STRESS-FLUCTUATION FORMULA FOR ELASTIC CONSTANTS (SQUIRE–HOLT–HOOVER)

The isothermal elastic constants of N classical atoms with pair forces follow from averages in a single undeformed cell:

  C_ijkl = B_ijkl − (V/kT) cov(σ_ij, σ_kl) + (NkT/V)(δ_ik δ_jl + δ_il δ_jk)

  B_ijkl = (1/V) ⟨ Σ (φ″ − φ′/r) r_i r_j r_k r_l / r² ⟩

  σ_ij = (1/V) Σ φ′ r_i r_j / r

B is the Born term, σ is the configurational stress, and the sums run over pairs. This page derives the formula, applies it to shear of a liquid, and ends with a molten metal.

1. PREMISES AND CONVENTIONS

(a) N classical atoms of mass m occupy a periodic cell of volume V at temperature T. Averages ⟨…⟩ are canonical, at fixed N, cell and T. The momenta are unconstrained.

(b) The potential energy is U = Σ φ(r). The sum counts each interacting pair once per cell, periodic images included. The function φ has a finite range, is twice continuously differentiable for r > 0, and does not itself depend on the strain or the volume.

(c) The averages below exist, and derivatives with respect to strain may be taken under the configuration integral.

(d) Tension is positive, so a fluid at pressure P has stress −P δ_ij. The covariance is cov(a, b) = ⟨ab⟩ − ⟨a⟩⟨b⟩. Repeated indices are summed.

(e) The undeformed cell is the reference state. It may be under stress. A homogeneous deformation with matrix D and det D > 0 carries a reference vector R to r = D R. The Lagrangian strain is

  η = ½ (DᵀD − 1).

(f) The elastic constants are the second-order coefficients of the Helmholtz free energy F:

  F(η) = F(0) + V t_ij η_ij + ½ V C_ijkl η_ij η_kl + O(η³).

The coefficients have the symmetries t_ij = t_ji and C_ijkl = C_jikl = C_ijlk = C_klij. Derivatives with respect to η_ij are meant in the same symmetric sense: df = (∂f/∂η_ij) dη_ij, with ∂f/∂η_ij symmetric. In particular

  ∂η_ab/∂η_kl = ½ (δ_ak δ_bl + δ_al δ_bk).

2. MOVING THE STRAIN OUT OF THE INTEGRATION LIMITS

The momentum integrals give a factor that does not depend on the shape of the cell. The rest of the partition function is an integral of exp(−U/kT) over atomic positions in the deformed cell. The limits of this integral depend on the deformation.

Write each position as x = D X, with X in the undeformed cell. Each atom contributes a Jacobian J = det D, so

  F(η) = const − NkT ln J − kT ln Q(η),

  Q(η) = ∫ exp(−U(X; η)/kT) dX,

where dX stands for the reference coordinates of all atoms and the limits are now fixed.

The energy depends on the deformation through pair distances. For a pair with reference vector R,

  r² = (D R)·(D R) = R·(DᵀD) R = R² + 2 η_ij R_i R_j.

The Jacobian obeys J² = det(DᵀD) = det(1 + 2η). Both parts of F are therefore functions of η, and a pure rotation leaves F unchanged.

3. THE KINETIC TERM

Use ln det = tr ln and expand the logarithm:

  ln J = ½ tr ln(1 + 2η) = tr η − tr η² + O(η³).

The Jacobian part of the free energy is thus

  −NkT ln J = −NkT tr η + NkT tr η² + O(η³).

Its first derivative at η = 0 is −NkT δ_ij. For the second derivative, tr η² = η_ab η_ab gives ∂(tr η²)/∂η_ij = 2 η_ij, and a further derivative gives δ_ik δ_jl + δ_il δ_jk. Hence

  ∂²(−NkT ln J)/∂η_ij ∂η_kl = NkT (δ_ik δ_jl + δ_il δ_jk).

Division by V gives the last term of the formula. It comes from the change of volume element available to each atom, and no momentum has been sampled.

4. DERIVATIVES OF THE PAIR ENERGY

Differentiating r² = R² + 2 η_ij R_i R_j at fixed X gives 2r ∂r/∂η_ij = 2 R_i R_j, or

  ∂r/∂η_ij = R_i R_j / r.

The chain rule then gives

  ∂U/∂η_ij = Σ φ′ R_i R_j / r.

In the second derivative, R stays fixed and the factor φ′/r varies. Since

  d(φ′/r)/dr = φ″/r − φ′/r²,

one more factor ∂r/∂η_kl = R_k R_l / r leads to

  ∂²U/∂η_ij ∂η_kl = Σ (φ″/r² − φ′/r³) R_i R_j R_k R_l
          = Σ (φ″ − φ′/r) R_i R_j R_k R_l / r².

At η = 0 the vectors R and r coincide. The first derivative is then V σ_ij, and the average of the second derivative is V B_ijkl.

5. DERIVATIVES OF THE CONFIGURATIONAL FREE ENERGY

Write U_ij for ∂U/∂η_ij and U_ijkl for ∂²U/∂η_ij ∂η_kl. One derivative of −kT ln Q gives

  ∂(−kT ln Q)/∂η_ij = (1/Q) ∫ U_ij exp(−U/kT) dX = ⟨U_ij⟩.

A second derivative acts in three places.

• On U_ij, it gives ⟨U_ijkl⟩.
• On the Boltzmann factor, it gives −⟨U_ij U_kl⟩/kT.
• On 1/Q, it gives +⟨U_ij⟩⟨U_kl⟩/kT, because ∂ ln Q/∂η_kl = −⟨U_kl⟩/kT.

Together,

  ∂²(−kT ln Q)/∂η_ij ∂η_kl = ⟨U_ijkl⟩ − (1/kT) cov(U_ij, U_kl).

At η = 0 insert U_ij = V σ_ij and ⟨U_ijkl⟩ = V B_ijkl, then divide by V:

  (1/V) ∂²(−kT ln Q)/∂η_ij ∂η_kl = B_ijkl − (V/kT) cov(σ_ij, σ_kl).

Adding the kinetic term of section 3 completes the derivation:

  C_ijkl = B_ijkl − (V/kT) cov(σ_ij, σ_kl) + (NkT/V)(δ_ik δ_jl + δ_il δ_jk).

The first-order terms give the mean stress:

  t_ij = ⟨σ_ij⟩ − (NkT/V) δ_ij.

For i = k and j = l the covariance is a variance. The fluctuation term therefore cannot raise a diagonal constant such as C_1111 or C_1212.

6. IF THE SAMPLED STRESS CONTAINS MOMENTA

Let the sampled stress be

  s_ij = σ_ij + κ_ij, with κ_ij = −(1/V) Σ_a p_i p_j / m,

where a runs over atoms and p is the momentum of atom a. In the canonical ensemble momenta and positions are independent, so the cross-covariances of σ and κ vanish:

  cov(s_ij, s_kl) = cov(σ_ij, σ_kl) + cov(κ_ij, κ_kl).

Each momentum component is Gaussian with mean zero and variance mkT. For one atom the Gaussian moment rule gives

  cov(p_i p_j, p_k p_l) = (mkT)² (δ_ik δ_jl + δ_il δ_jk).

Different atoms are independent, so their contributions add:

  cov(κ_ij, κ_kl) = (N (kT)²/V²)(δ_ik δ_jl + δ_il δ_jk).

Replacing cov(σ, σ) by cov(s, s) − cov(κ, κ) adds one more NkT/V to the kinetic coefficient:

  C_ijkl = B_ijkl − (V/kT) cov(s_ij, s_kl) + (2NkT/V)(δ_ik δ_jl + δ_il δ_jk).

The two forms give the same C. The coefficient is NkT/V with σ and 2NkT/V with s.

7. SHEAR MODULUS UNDER PRESSURE

Consider a state with t_ij = −P δ_ij and apply the simple shear x₁ → x₁ + γ x₂. It has det D = 1 and conserves volume. From η = ½ (DᵀD − 1),

  η₁₂ = η₂₁ = γ/2, η₂₂ = γ²/2,

and the other components vanish. In the expansion of F, the linear term contributes V t₂₂ γ²/2 = −V P γ²/2. In the quadratic term, the four equal products of η₁₂ and η₂₁ contribute ½ V C₁₂₁₂ γ². Terms with η₂₂ there are of order γ³ or higher. The shear modulus is therefore

  G = (1/V) d²F/dγ² at γ = 0
    = C₁₂₁₂ − P.

The subtraction of P comes from the second-order part of the strain.

8. CANCELLATION IN A LIQUID

Take a homogeneous, isotropic liquid in equilibrium, in a cell large enough that its free energy depends on the cell through V alone. The simple shear leaves V unchanged, so G = 0 and

  C₁₂₁₂ = P.

The same follows from the full expansion. With J − 1 = tr η + ½ (tr η)² − tr η² + O(η³) and the isothermal bulk modulus K = V d²F/dV²,

  F = F(0) − P V (J − 1) + ½ K V (J − 1)² + …

and comparison with the definition in section 1 gives

  C_ijkl = (K − P) δ_ij δ_kl + P (δ_ik δ_jl + δ_il δ_jk).

The component C₁₂₁₂ is again P.

Now evaluate the terms. Isotropy gives ⟨σ₁₂⟩ = 0. For a unit vector n with uniformly distributed direction, the average of n₁² n₂² is 1/15. The Born term is then

  B₁₂₁₂ = (1/V) ⟨ Σ (r² φ″ − r φ′) ⟩ / 15.

One third of the trace of t_ij = −P δ_ij gives the pressure:

  P = NkT/V − (1/V) ⟨ Σ r φ′ ⟩ / 3.

Insert the fluctuation formula into C₁₂₁₂ = P and solve for the fluctuation term:

  (V/kT) ⟨σ₁₂²⟩ = B₁₂₁₂ + NkT/V − P
         = B₁₂₁₂ + (1/V) ⟨ Σ r φ′ ⟩ / 3
         = (1/V) ⟨ Σ (r² φ″ + 4 r φ′) ⟩ / 15.

The Born and fluctuation terms thus cancel up to the difference NkT/V − P. At P = 0 the fluctuation term exceeds the Born term by NkT/V, and the kinetic term makes up this difference.

9. INDEPENDENT CHECK: THE DILUTE GAS

At low density ρ = N/V both sides of the last relation can be computed separately. To leading order there are N²/2 pairs, each with relative position distributed as exp(−φ/kT)/V.

On the left, the square of σ₁₂ contains products of a pair with itself and products of two different pairs. For different pairs the product of independent averages vanishes, because the average of n₁ n₂ is zero, and what remains in V⟨σ₁₂²⟩ is of order ρ³ or higher. The products of a pair with itself give

  (V/kT) ⟨σ₁₂²⟩ = (2πρ²/15)(1/kT) ∫ r⁴ φ′² exp(−φ/kT) dr.

On the right, the pair sum becomes

  (2πρ²/15) ∫ (r⁴ φ″ + 4 r³ φ′) exp(−φ/kT) dr.

Both integrals run from 0 to ∞. The bracket is the derivative of r⁴ φ′. Integrate by parts, with r⁴ φ′ exp(−φ/kT) vanishing at r = 0 and beyond the range of φ. The derivative of the Boltzmann factor supplies −φ′/kT, the integration by parts a second minus sign, and the two sides agree.

10. NUMERICAL ILLUSTRATION: A MOLTEN METAL LINE

The model system is the melt of a metal interconnect line, represented by a periodic bulk cell with a pair potential that obeys the premises above. The cell holds N = 1000 atoms at T = 1000 K. The number density is an assumed 50 atoms per nm³, so V = 20.0 nm³.

The following made-up readings stand for the output of a canonical simulation:

• ⟨Σ r φ′⟩/N = 0.25 eV
• ⟨Σ r² φ″⟩/N = 8 eV
• root mean square of the configurational σ₁₂: 57.4 MPa, from 10000 independent samples

The terms of the formula are:

  Born term B₁₂₁₂          4.14 GPa
  fluctuation term (V/kT)⟨σ₁₂²⟩   4.77 GPa
  kinetic term NkT/V         0.690 GPa

Born minus fluctuation plus kinetic gives C₁₂₁₂ = 0.0565 GPa. The pressure from section 8 is P = 0.0228 GPa. The shear modulus is the difference:

  G = C₁₂₁₂ − P = 0.0338 GPa.

To judge whether this is zero, assume that σ₁₂ is Gaussian and treat the two pair averages as free of error. The square of a Gaussian variable with mean zero has a standard deviation of √2 times its mean. The mean square from M independent samples then has a relative standard error of √(2/M). For the fluctuation term this is 0.0675 GPa. The value of G lies within one standard error of zero, as required for a liquid.

The relation of section 8 can also be read as a prediction. With G = 0, the two pair averages require a root mean square σ₁₂ of 57.6 MPa, compared with the reading of 57.4 MPa.

The readings also distinguish the two kinetic coefficients. Using 2NkT/V with this configurational stress would give G = 0.724 GPa, more than ten standard errors from zero. With the coefficient NkT/V that belongs to σ, the model melt has no shear modulus within the sampling error.

The choice between the two kinetic coefficients is plotted as G against the root mean square of the configurational σ₁₂, with the temperature, the density, N and the two pair averages held at the values above. With NkT/V the curve crosses zero at 57.6 MPa, close to the reading. With 2NkT/V it crosses only at 61.6 MPa.

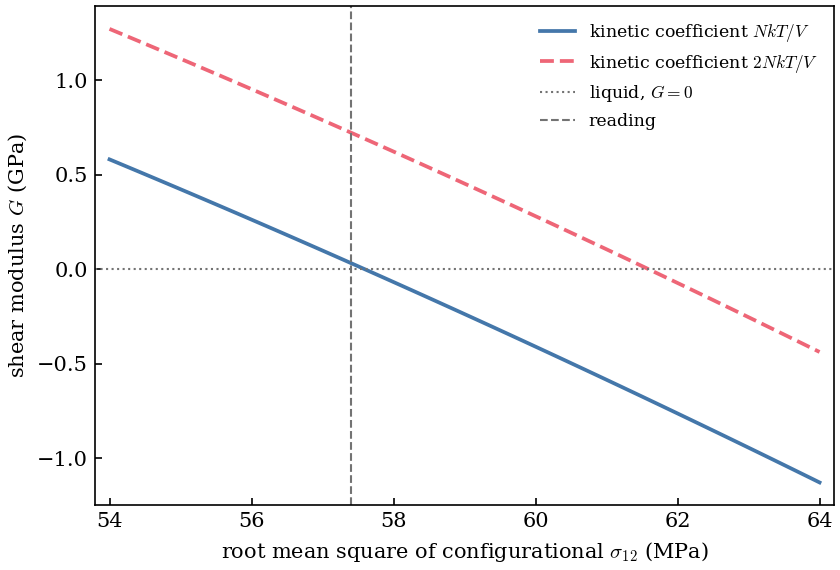

